Exchange fluctuation symmetry for heat crossing a phonon bridge

1. The quantity to be counted

Two reservoirs, L and R, exchange heat through a bridge, such as a silicon nitride beam. Their inverse temperatures are β_r = 1/(k_B T_r), with r = L, R. Write the time-independent Hamiltonian as H = H_L + H_R + H_I, where H_R includes the bridge and H_I couples the bridge to the left reservoir. H_L and H_R commute, and each term may depend on a static magnetic field B. The initial density matrix is

ρ = exp(−β_L H_L − β_R H_R)/Z,

with Z fixed by Tr ρ = 1. Measure H_L and H_R, evolve for a time t with U = exp(−iHt/ħ), and measure both again. The heat Q is the first value of H_L minus the second. Since ρ commutes with H_L, the generating function of Q, with counting field λ, is

χ(λ,B) = ⟨exp(iλQ)⟩ = Tr[exp(−iλH_L) U exp(iλH_L) ρ U†].   (1)

Predict before reading on: how much entropy is produced when heat Q moves from L to R?

The left side loses Q/T_L and the right side gains Q/T_R. The net gain is k_B AQ, with the affinity

A = β_R − β_L.

We take the left side to be the hotter one, so A > 0. Define F(λ,B) as the limit of (1/t) ln χ for t → ∞, with the reservoirs made infinite first. We assume that F exists and is analytic in an open strip containing 0 ≤ Im λ ≤ A. The result to be derived is

F(λ,B) = F(−λ + iA, −B).   (2)

2. First route: pair each history with its reverse

Let m and m′ be the joint eigenstates of H_L and H_R found in the first and second measurements. This history has probability p_m |⟨m′|U_B|m⟩|², where p_m is the eigenvalue of ρ.

Assume an antiunitary time reversal Θ that turns each of H_L, H_R and H_I at field B into the same term at −B. Because Θ changes i into −i, it satisfies ΘU_BΘ⁻¹ = (U_−B)†. Antiunitarity then gives

⟨Θm|U_−B|Θm′⟩ = ⟨m′|U_B|m⟩.   (3)

The reversed history starts in Θm′ and ends in Θm, in the field −B. Those states have the same energies as m′ and m, so the starting weight of the reversed history is p_m′.

Predict: if the two transition probabilities are equal, what makes one history more likely than the other?

The initial weights do. Let w be the change of H_L + H_R between the measurements. The left energy changes by −Q and the right energy by Q + w, so

p_m/p_m′ = exp[−β_L Q + β_R(Q + w)] = exp(AQ + β_R w).

Reversal changes the signs of Q and w. Summing over all histories with given Q and w gives their joint distribution the property

P_B(Q,w) = exp(AQ + β_R w) P_−B(−Q,−w).   (4)

Multiply by exp(iλQ), sum, and rename (Q,w) as (−Q,−w) on the right. Since −iλQ − AQ = i(−λ + iA)Q,

χ(λ,B) = ⟨exp[i(−λ + iA)Q] exp(−β_R w)⟩_−B.   (5)

This holds at every t.

Predict: which factor stands between (5) and (2), and what premise removes it?

It is exp(−β_R w). Conservation of H shows that ⟨w⟩ equals the initial minus the final value of ⟨H_I⟩, so w is energy drawn from the coupling. Our premise is that this factor changes the logarithm of the average by an amount that grows more slowly than t. For example, if |w| ≤ w₀ at all times and λ is imaginary, every term in the average is positive and the logarithm changes by at most β_R w₀. Taking the logarithm of (5), dividing by t and letting t → ∞ now gives (2).

If H_I commutes with H_L + H_R, then w = 0 and no such premise is needed: (4) becomes P_B(Q) = exp(AQ) P_−B(−Q) at every t.

The same pairing counts conserved particles. With a common β and chemical potentials μ_L − μ_R = eV, grand canonical weights give p_m/p_m′ = exp(βeVN + βw), where N particles pass from L to R. Then N replaces Q and βeV replaces A.

3. Second route: integrate along the closed time path

Start again from (1). Model the bridge by one vibrational mode, with mass-weighted coordinate x and Hamiltonian p²/2 + Ω²x²/2. Each reservoir is a set of oscillators with coordinates y_k and frequencies ω_k, coupled through xφ_r, where φ_r = Σ_k c_k y_k. The total potential energy is positive definite, and nothing depends on B. We start the three parts uncorrelated, and assume that the preparation of the bridge and the ends of the time interval contribute terms to ln χ that grow more slowly than t.

For real λ, equation (1) can be written as

χ = Tr[U_λ ρ (U_−λ)†], with U_λ = exp(−iλH_L/2) U exp(iλH_L/2).

The factor U_λ is the forward branch of the contour, with bridge path x₊(s). The factor (U_−λ)† is the backward branch, with path x₋(s).

Predict: H_L generates time translations of the left reservoir. What does λ do to φ_L(s) in the interaction picture?

It shifts the time argument, to s − ħλ/2 on the forward branch and to s + ħλ/2 on the backward branch. The shift cancels in correlations within one branch and survives in correlations between the branches.

Let g_r(s) = ⟨φ_r(s)φ_r(0)⟩ in the uncoupled reservoir. Its thermal state is Gaussian, so by Wick's theorem averaging over it gives a factor exp(Φ_r), with

Φ_r = −(1/ħ²) ∬ ds ds′ [½ x₊(s) g_r(|s − s′|) x₊(s′) + ½ x₋(s) g_r(|s − s′|)* x₋(s′) − x₋(s) g_r(s − s′ + ħλ_r) x₊(s′)].

Here λ_L = λ and λ_R = 0. For ω > 0 define

ε = ħω,   n_r = 1/[exp(β_r ε) − 1],   Γ_r(ω) = π Σ_k c_k² δ(ω − ω_k)/(2ω_k).

With the convention ĝ(ω) = ∫ ds exp(iωs) g(s), the oscillator correlations are

ĝ_r(ω) = 2ħΓ_r(1 + n_r),   ĝ_r(−ω) = 2ħΓ_r n_r.

They obey the Kubo–Martin–Schwinger (KMS) condition ĝ_r(ω) = exp(β_r ε) ĝ_r(−ω). The time shift multiplies ĝ_L(±ω) by exp(∓iλε). The transform of g_r(|s|) has real part ħΓ_r(1 + 2n_r); call its imaginary part ħΔ_r.

By the premise about the ends, we may expand the paths in Fourier modes of spacing 2π/t, each normalised on the interval t. Add the free bridge exponent, (i/2ħ) ∫ ds (ẋ₊² − Ω²x₊² − ẋ₋² + Ω²x₋²), to Φ_L + Φ_R. Each positive frequency then contributes −X†MX/ħ, where X is the column of the complex amplitudes of x₊ and x₋. The 2 × 2 matrix M has entries

M₊₊ = K − iD,   M₊₋ = −2b(λ),
M₋₊ = −2a(λ),   M₋₋ = K + iD,

where

a(λ) = Γ_L(1 + n_L) exp(−iλε) + Γ_R(1 + n_R),
b(λ) = Γ_L n_L exp(iλε) + Γ_R n_R,
K = a(0) + b(0),   D = ω² − Ω² − Δ_L − Δ_R.

The term a describes emission from the bridge into the reservoirs, and b describes absorption from them. The Gaussian integral over X is proportional to 1/det M, with

det M = K² + D² − 4a(λ)b(λ).

At λ = 0 this equals D² + (Γ_L + Γ_R)², because a(0) − b(0) = Γ_L + Γ_R. Multiplying out gives a(λ)b(λ) − a(0)b(0) = Γ_LΓ_R Y, where

Y = n_L(1 + n_R)[exp(iλε) − 1] + n_R(1 + n_L)[exp(−iλε) − 1].

Normalise by χ(0) = 1 and replace the sum over modes by t ∫ dω/2π. Then

F(λ) = −∫₀^∞ (dω/2π) ln[1 − τ(ω)Y],   (6)

with the transmission τ = 4Γ_LΓ_R/[D² + (Γ_L + Γ_R)²].

Predict: use the KMS condition in the form 1 + n_r = exp(β_r ε) n_r. What becomes of a and b under λ → −λ + iA?

They change places, up to reciprocal factors. In a, the left term acquires exp(Aε) from the shift and exp(β_L ε) from the KMS condition. Their product is exp(β_R ε), the same factor that the right term supplies. Treating b likewise,

a(−λ + iA) = exp(β_R ε) b(λ),   b(−λ + iA) = exp(−β_R ε) a(λ).   (7)

The product ab is unchanged, and so is Y, at each frequency.

It remains to check the continuation to complex λ. Along the imaginary axis Y is convex and vanishes at λ = 0 and λ = iA, so it is not positive between them. Adding a real part to λ cannot increase Re Y. Hence Re(1 − τY) ≥ 1 for 0 ≤ Im λ ≤ A, and the logarithm meets no branch point there. Equation (6) therefore satisfies F(λ) = F(−λ + iA), which is (2) for this bridge.

4. Probabilities, noise and nonlinear response

Set B = 0, put ξ = iλ and write f(ξ) = F(−iξ). The symmetry reads

f(ξ) = f(−ξ − A).   (8)

The first three derivatives of f at ξ = 0 are the mean heat current J, the noise S = lim Var(Q)/t and the third cumulant per unit time C.

On the real interval −A ≤ ξ ≤ 0, which lies in the strip assumed in section 1, the function f is convex and differentiable, and its slope runs from −J at ξ = −A to J at ξ = 0. By the Gärtner–Ellis theorem, for |j| ≤ J the probability of Q/t lying near j decays at the rate I(j) = max over this interval of [ξj − f(ξ)]. Substituting ξ → −ξ − A maps the interval onto itself and gives I(−j) = I(j) + Aj, so

lim (1/t) ln[P(Q ≈ jt)/P(Q ≈ −jt)] = Aj.   (9)

This is the long-time meaning of P(Q)/P(−Q) = exp(AQ).

Predict: f(0) = 0 by normalisation. What does (8) then say about the cumulants?

It gives f(−A) = 0, that is,

0 = −AJ + A²S/2 − A³C/6 + …

Hold T_R = T fixed, so that β_L = β_R − A, and assume f is jointly analytic in ξ and A near zero. At A = 0, equation (8) makes f even, so J and C vanish there. Write

J = J₁A + J₂A²/2 + …,   S = S₀ + S₁A + …

The orders A² and A³ then give S₀ = 2J₁ and S₁ = J₂. To first order A = (T_L − T_R)/(k_B T²), so the thermal conductance is G = J₁/(k_B T²). Therefore

S₀ = 2k_B T²G,   S₁ = J₂.   (10)

The first is the Johnson–Nyquist relation for heat. The second equates the first-order change of the noise to the curvature of the current.

5. A model bridge in numbers

Differentiating (6) gives

J = ∫₀^∞ (dω/2π) ε τ (n_L − n_R),
S = ∫₀^∞ (dω/2π) ε² {τ[n_L(1 + n_R) + n_R(1 + n_L)] + τ²(n_L − n_R)²}.

Check (10) yourself, using ∂n_L/∂A = εn_L(1 + n_L). With n = n_R, you should find that J₁ and S₀/2 both equal ∫₀^∞ (dω/2π) ε²τn(1 + n), while J₂ and S₁ both equal ∫₀^∞ (dω/2π) ε³τn(1 + n)(1 + 2n).

As a model of the nitride bridge, take wide-band reservoirs with Γ_L = Γ_R = γω and D = ω² − Ω₀², the constant frequency shift being absorbed in Ω₀. Assume Ω₀/2π = 2 GHz and γ/2π = 0.5 GHz; the results belong to this model. At T_R = 100 mK,

G = 1.75 × 10⁻¹⁴ W/K,
S₀ = 4.82 × 10⁻³⁹ W² s,
S₁ = J₂ = 7.57 × 10⁻⁶³ W³ s².

With T_L = 150 mK, the current is J = 9.18 × 10⁻¹⁶ W and the noise is S = 8.08 × 10⁻³⁹ W² s. By (9), the odds of observing the current −J rather than J decay at the rate AJ = 2.22 × 10⁸ s⁻¹.

Predict: which value of ξ sets the decay rate of the probability that no net heat leaves the hot side, Q ≤ 0?

That rate is I(0) = −min f. A convex function symmetric about −A/2 has its minimum there, so I(0) = −f(−A/2). Equation (6) gives I(0) = 5.45 × 10⁷ s⁻¹, a decay time of 18.3 ns.

The minimum of depth I(0) lies midway between the zeros at ξ = −A and ξ = 0 in the plot of f from (6), drawn for the model bridge at T_L = 150 mK and T_R = 100 mK. The parabola Jξ + Sξ²/2, which keeps only the current and the noise, follows f near ξ = 0 but misses the zero at ξ = −A. At this temperature difference the symmetry (8) needs the higher cumulants as well.

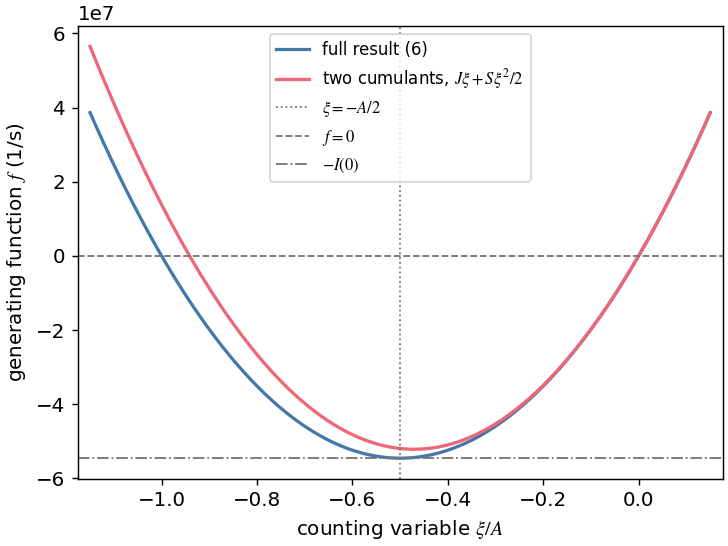

6. What each route assumes

Both routes use the two-measurement definition (1), reservoirs that start in thermal equilibrium, and the limit of infinite reservoirs taken before t → ∞.

The first route assumes a product of Gibbs states and a time reversal that maps B to −B. These give (4) and (5) at every time. To reach (2), it assumes that the weight exp(−β_R w) leaves the long-time rate unchanged. It places no condition on the form of the interactions, so it covers anharmonic bridges that meet these premises. It yields the symmetry without a formula for F.

The second route assumes a stable harmonic bridge, harmonic reservoirs, linear coupling and no magnetic field. It also assumes that the preparation of the bridge and the ends of the time interval leave the rate unchanged. It does not use the pairing (3): the KMS condition exchanges emission and absorption in (7), and the determinant contains them as a product. It yields the function (6) itself, with the symmetry holding frequency by frequency.